# Low-spin $d^6$ term energies: the ground term moves too

## The model

**Lecturer:** We model $[\mathrm{Co(NH_3)_6}]^{3+}$ as six electrons in five $d$ orbitals, in a rigid octahedral field and without spin–orbit coupling. The $e_g$ orbitals lie $\Delta=10Dq$ above the $t_{2g}$ orbitals, and one pair of Racah parameters $B$ and $C$ describes the repulsion in both sets. The Hamiltonian is

$$H=n\Delta+V,$$

where $n$ counts the $e_g$ electrons and $V$ is the electron repulsion. We treat $V$ as a perturbation, with the premise $B,C\ll\Delta$. The zero of energy is the expectation value of $H$ in the closed shell $t_{2g}^6$, a $^1A_{1g}$ term; this choice removes the Racah parameter $A$. Energies are given as wavenumbers, and a band position is the difference of two term energies.

**Student:** The exercise assumes $C=4B$ and gives two made-up band positions: $\nu_1$ = 21358 cm⁻¹ for $^1A_{1g}\to{}^1T_{1g}$ and $\nu_2$ = 29539 cm⁻¹ for $^1A_{1g}\to{}^1T_{2g}$. I am to find $\Delta$ and $B$ to second order.

**Lecturer:** I generated those positions from assumed values of $\Delta$ and $B$, so all our numbers belong to the model and none is a measurement on the complex. Your answer is wrong. Go through it as it stands, and we will mark the wrong lines.

## The wrong attempt

**Student:** The first excited configuration, $t_{2g}^5e_g$, contains $^1T_{1g}$, $^1T_{2g}$, $^3T_{1g}$ and $^3T_{2g}$, once each. The repulsion connects states of equal spin and symmetry and moves at most two electrons. Each term therefore couples to its partners in $t_{2g}^4e_g^2$, which lie $\Delta$ higher, and in $t_{2g}^3e_g^3$, which lie $2\Delta$ higher.

From the Tanabe–Sugano matrices of $V$ I take the diagonal element $V_{00}$ and the sums $S_1$ and $S_2$ of the squared couplings to those two configurations.

| Term | $V_{00}$ | $S_1$ | $S_2$ | $S_1+S_2/2$ at $C=4B$ |
|---|---|---|---|---|
| $^1T_{1g}$ | $-C$ | $6B^2$ | $6B^2+2(B+C)^2$ | $34B^2$ |
| $^1T_{2g}$ | $16B-C$ | $66B^2$ | $6B^2+2(3B+C)^2$ | $118B^2$ |
| $^3T_{1g}$ | $-3C$ | $42B^2$ | $6B^2+2(B+C)^2$ | $70B^2$ |
| $^3T_{2g}$ | $8B-3C$ | $54B^2$ | $6B^2+2(3B+C)^2$ | $106B^2$ |

Second-order perturbation theory gives each term the energy

$$E=\Delta+V_{00}-\frac{S_1}{\Delta}-\frac{S_2}{2\Delta}.\tag{1}$$

The ground term is a closed shell and it is our zero of energy, so I put

$$E(^1A_{1g})=0\qquad\textbf{(wrong)}.\tag{2}$$

At $C=4B$ the band positions become

$$\nu_1=\Delta-4B-\frac{34B^2}{\Delta},\qquad \nu_2=\Delta+12B-\frac{118B^2}{\Delta}\qquad\textbf{(wrong)}.\tag{3}$$

Their difference is $16B-84B^2/\Delta$. To solve for the parameters I set $x=B/\Delta$ and $r=(\nu_2-\nu_1)/\nu_1$, and I write $k$ for the coefficient of $B^2/\Delta$ in $\nu_1$. Then $r=(16x-84x^2)/(1-4x+kx^2)$, which rearranges to

$$(84+kr)x^2-(16+4r)x+r=0,\qquad \Delta=\frac{\nu_1}{1-4x+kx^2}.\tag{4}$$

I take the smaller root, because it tends to zero with the gap, as the strong-field premise requires. With $r$ = 0.3830 and $k=-34$ I get the **wrong answer** $\Delta$ = 24184 cm⁻¹ and $B$ = 586 cm⁻¹. But these values reproduce both bands when I put them back into (3). How could the bands show a mistake?

## The symptom

**Lecturer:** You fitted two parameters to two numbers, so putting them back into (3) tests your quadratic. To test (3) itself, put them into the Hamiltonian. In each symmetry block $H=\Delta N+BW$, where $N$ is diagonal and lists the $e_g$ occupations. At $C=4B$, and with our zero of energy, the three singlet Tanabe–Sugano blocks are as follows.

For $^1A_{1g}$, $N=\mathrm{diag}(0,2,2,3,4)$ and

$$W=\begin{pmatrix}0&2\sqrt6&6\sqrt6&0&0\\2\sqrt6&5&20&-6&2\sqrt2\\6\sqrt6&20&42&-12&12\sqrt2\\0&-6&-12&8&-12\sqrt2\\0&2\sqrt2&12\sqrt2&-12\sqrt2&24\end{pmatrix}.$$

For $^1T_{1g}$, $N=\mathrm{diag}(1,2,3,3)$ and

$$W=\begin{pmatrix}-4&-\sqrt6&5\sqrt2&\sqrt6\\-\sqrt6&5&-5\sqrt3&3\\5\sqrt2&-5\sqrt3&13&5\sqrt3\\\sqrt6&3&5\sqrt3&5\end{pmatrix}.$$

For $^1T_{2g}$, $N=\mathrm{diag}(1,2,2,2,3,3,4)$ and

$$W=\begin{pmatrix}12&\sqrt6&\sqrt6&-3\sqrt6&7\sqrt2&-\sqrt6&0\\\sqrt6&21&-10&0&-5\sqrt3&-3&6\sqrt2\\\sqrt6&-10&5&-6&5\sqrt3&-3&-2\sqrt2\\-3\sqrt6&0&-6&-1&-3\sqrt3&3&0\\7\sqrt2&-5\sqrt3&5\sqrt3&-3\sqrt3&19&-5\sqrt3&-5\sqrt6\\-\sqrt6&-3&-3&3&-5\sqrt3&-1&3\sqrt2\\0&6\sqrt2&-2\sqrt2&0&-5\sqrt6&3\sqrt2&3\end{pmatrix}.$$

Take the lowest eigenvalue of each block and form the two differences.

**Student:** With my parameters they are 22550 and 30640 cm⁻¹. Both are too high, by 1192 and 1102 cm⁻¹. But I truncated a series. Why should those misses be anything more than third and higher orders?

**Lecturer:** The two explanations scale differently. A formula that is right through second order leaves a remainder of order $B^3/\Delta^2$. For such a formula the scaled residual

$$\rho_i=\frac{\Delta}{B^2}\left(\nu_i^{\text{matrix}}-\nu_i^{\text{formula}}\right)$$

tends to zero as $\Delta/B$ grows. Here is what your formulas (3) give.

| $\Delta/B$ | $\rho_1$ | $\rho_2$ |
|---|---|---|
| 40 | 83.3 | 76.8 |
| 400 | 114.1 | 113.2 |
| 4000 | 119.4 | 119.3 |

**Student:** Both approach 120. So a second-order term is missing, and it is the same in both bands.

**Lecturer:** That is the symptom. An error common to both bands cancels in their gap, and it points to the one energy that both bands contain, that of the ground term.

## The faulty line

**Student:** You mean (2). But we chose that zero ourselves. How can a convention be wrong?

**Lecturer:** We set the *expectation value* in $t_{2g}^6$ to zero. The transition starts from the *lowest eigenvalue* of the $^1A_{1g}$ block. By the variational principle that eigenvalue lies below the expectation value unless $t_{2g}^6$ is itself an eigenstate. You may move the zero down to the eigenvalue, but then all four excited energies rise by the same amount. In (3) you subtracted a first-order energy from second-order ones.

**Student:** I did look for mixing. The configuration $t_{2g}^5e_g$ contains no $^1A_{1g}$ term, so the closed shell cannot couple to it.

**Lecturer:** That disposes of single excitations. The repulsion also moves pairs, and $t_{2g}^4e_g^2$ contains two $^1A_{1g}$ terms. Their couplings to the closed shell stand in the first row of the first matrix.

**Student:** Those states are $2\Delta$ away, twice as far as the nearest partners of my excited terms.

**Lecturer:** So are the states in your $S_2$, which you kept. A denominator $2\Delta$ supplies a factor of one half and leaves the order in $B/\Delta$ unchanged. Equation (1) and your table are right; the faulty line is (2).

## The mended derivation

**Lecturer:** Your own table contains the couplings we need. Use real orbitals. The excitation $xy\to x^2-y^2$ is a component of $T_{1g}$, and $xy\to z^2$ is a component of $T_{2g}$. For an excitation $a\to u$ out of a closed shell, the singlet lies $2K_{au}$ above the triplet at first order, where the exchange integral is

$$K_{au}=\iint a(1)\,u(1)\,v_{12}\,a(2)\,u(2)\,d\tau_1\,d\tau_2$$

and $v_{12}$ is the Coulomb repulsion of electrons 1 and 2.

**Student:** My singlet–triplet splittings are $2C$ for $T_{1g}$ and $8B+2C$ for $T_{2g}$. Hence

$$K_{xy,\,x^2-y^2}=C,\qquad K_{xy,\,z^2}=4B+C.$$

What do they have to do with the ground term?

**Lecturer:** Move both electrons of orbital $a$ into orbital $u$. By the Slater–Condon rules, the matrix element between the closed shell and that determinant is the same integral $K_{au}$. The $xy$ pair therefore couples to two determinants, with elements $C$ and $4B+C$. Cubic symmetry gives the same two values for the $yz$ and $zx$ pairs, when the $e_g$ orbitals are referred to the $x$ and $y$ axes respectively. That makes six mutually orthogonal determinants, each with $n=2$.

**Student:** You have skipped the states with one electron in each $e_g$ orbital, and those with holes in two different $t_{2g}$ orbitals.

**Lecturer:** Their couplings vanish. If the $xy$ pair goes to $z^2$ and $x^2-y^2$, the integrand changes sign under a quarter turn about $z$. If the holes are in different $t_{2g}$ orbitals, it changes sign under a half turn about one of the coordinate axes, which leaves both $e_g$ orbitals unchanged. The six determinants thus complete the second-order sum, and (2) is replaced by

$$E(^1A_{1g})=-\frac{3\left[(4B+C)^2+C^2\right]}{2\Delta}=-\frac{24B^2+12BC+3C^2}{\Delta}.\tag{5}$$

**Student:** At $C=4B$ that is $-120B^2/\Delta$. The first row of the matrix agrees, since $[(2\sqrt6)^2+(6\sqrt6)^2]/2=120$, and this is the limit of my residuals.

**Lecturer:** Now subtract (5) from (1). Through second order, the energies above the ground term are

$$\begin{aligned}
\nu(^1T_{1g})&=\Delta-C+\frac{14B^2+10BC+2C^2}{\Delta},\\
\nu(^1T_{2g})&=\Delta+16B-C+\frac{-54B^2+6BC+2C^2}{\Delta},\\
\nu(^3T_{1g})&=\Delta-3C+\frac{-22B^2+10BC+2C^2}{\Delta},\\
\nu(^3T_{2g})&=\Delta+8B-3C+\frac{-42B^2+6BC+2C^2}{\Delta}.
\end{aligned}\tag{6}$$

For $C=4B$ the second-order terms are $+86$, $+2$, $+50$ and $+14$ times $B^2/\Delta$, in that order.

**Student:** All four are positive, yet each excited term couples to states above it and must be pushed down. Is that consistent?

**Lecturer:** Each is pushed down, by 34, 118, 70 or 106 units of $B^2/\Delta$. The ground term is pushed down by 120 units, which exceeds all four, so every separation grows. Your slip reversed the sign of all four corrections. The singlet gap does not contain the ground energy, and from (6) it is

$$\nu_2-\nu_1=16B-\frac{68B^2+4BC}{\Delta},$$

which equals $16B-84B^2/\Delta$ at $C=4B$. You had that right, so no check on the gap formula could have exposed the slip.

## The size of the error

**Lecturer:** The assumed parameters of our model of $[\mathrm{Co(NH_3)_6}]^{3+}$ were $\Delta$ = 23000 cm⁻¹ and $B$ = 600 cm⁻¹, and I obtained the two bands by diagonalising the three blocks. At these parameters your formulas put every transition $120B^2/\Delta$ = 1878 cm⁻¹ below the mended second-order value. That is 8.8 % of $\nu_1$.

**Student:** Since the gap formula survives, I can reuse (4) with $k=86$. For comparison I also fit at first order, where $B=(\nu_2-\nu_1)/16$ and $\Delta=\nu_1+4B$. The errors are measured from your assumed values.

| Fit | $\Delta$ (cm⁻¹) | Error in $\Delta$ (%) | $B$ (cm⁻¹) | Error in $B$ (%) |
|---|---|---|---|---|
| First order | 23404 | 1.8 | 511 | -14.8 |
| Wrong, $k=-34$ | 24184 | 5.1 | 586 | -2.4 |
| Mended, $k=86$ | 22378 | -2.7 | 594 | -1.0 |

Relative to the mended fit, the slip raises $\Delta$ by 1805 cm⁻¹, or 8.1 %, and lowers $B$ by 8 cm⁻¹. My $\Delta$ is worse than the first-order one. But your mended $\Delta$ misses too, and by more than first order does. What have we gained?

**Lecturer:** The first-order fit comes closer in $\Delta$ here and is the worst of the three in $B$. The mended fit is the best in $B$, and it beats yours in both parameters. Its remaining miss is the truncation error you proposed earlier, and the matrices let us take it apart.

At $\Delta/B$ = 38.3, diagonalisation lowers the ground term by 1144 cm⁻¹, so second order overstates that depression by 734 cm⁻¹. It overstates the depression of $^1T_{1g}$ by 146 cm⁻¹. The mended $\nu_1$ is too high by the difference, 588 cm⁻¹, and the fit compensates with a smaller $\Delta$.

**Student:** Then the two errors are of different orders. The scaled residuals of the mended formulas are my $\rho_i$ minus 120, and they tend to zero. Mine stay finite, because the ground term's depression, $120B^2/\Delta$ at $C=4B$, is of the same order as the terms I kept and belongs in every one of the four transition energies.

As $\Delta/B$ grows at fixed $C=4B$, the plotted residuals of the two singlet bands tend to zero for the mended formulas (6), while those of my wrong formulas (3) level off at 120, the ground term's second-order depression in units of $B^2/\Delta$. Near our assumed $\Delta/B$ = 38.3, towards the left of the plot, the mended residuals are still well below zero, and that is the truncation error left in the mended fit.

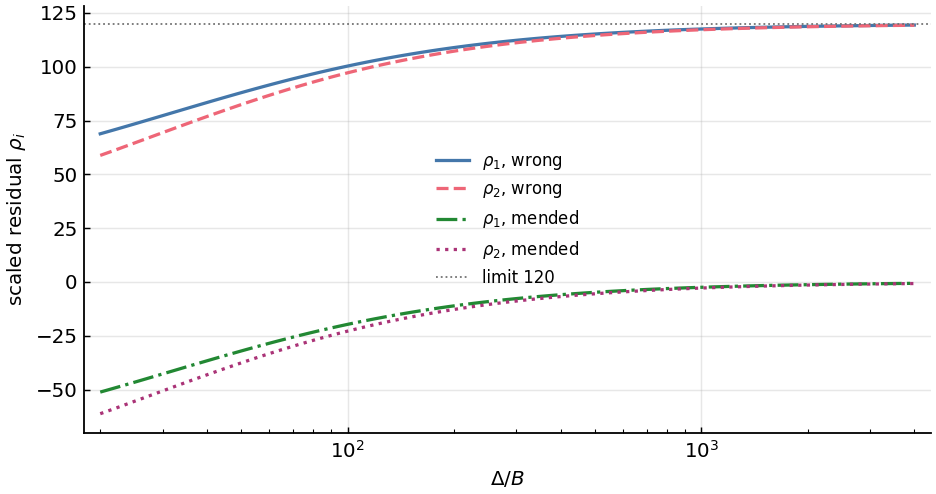

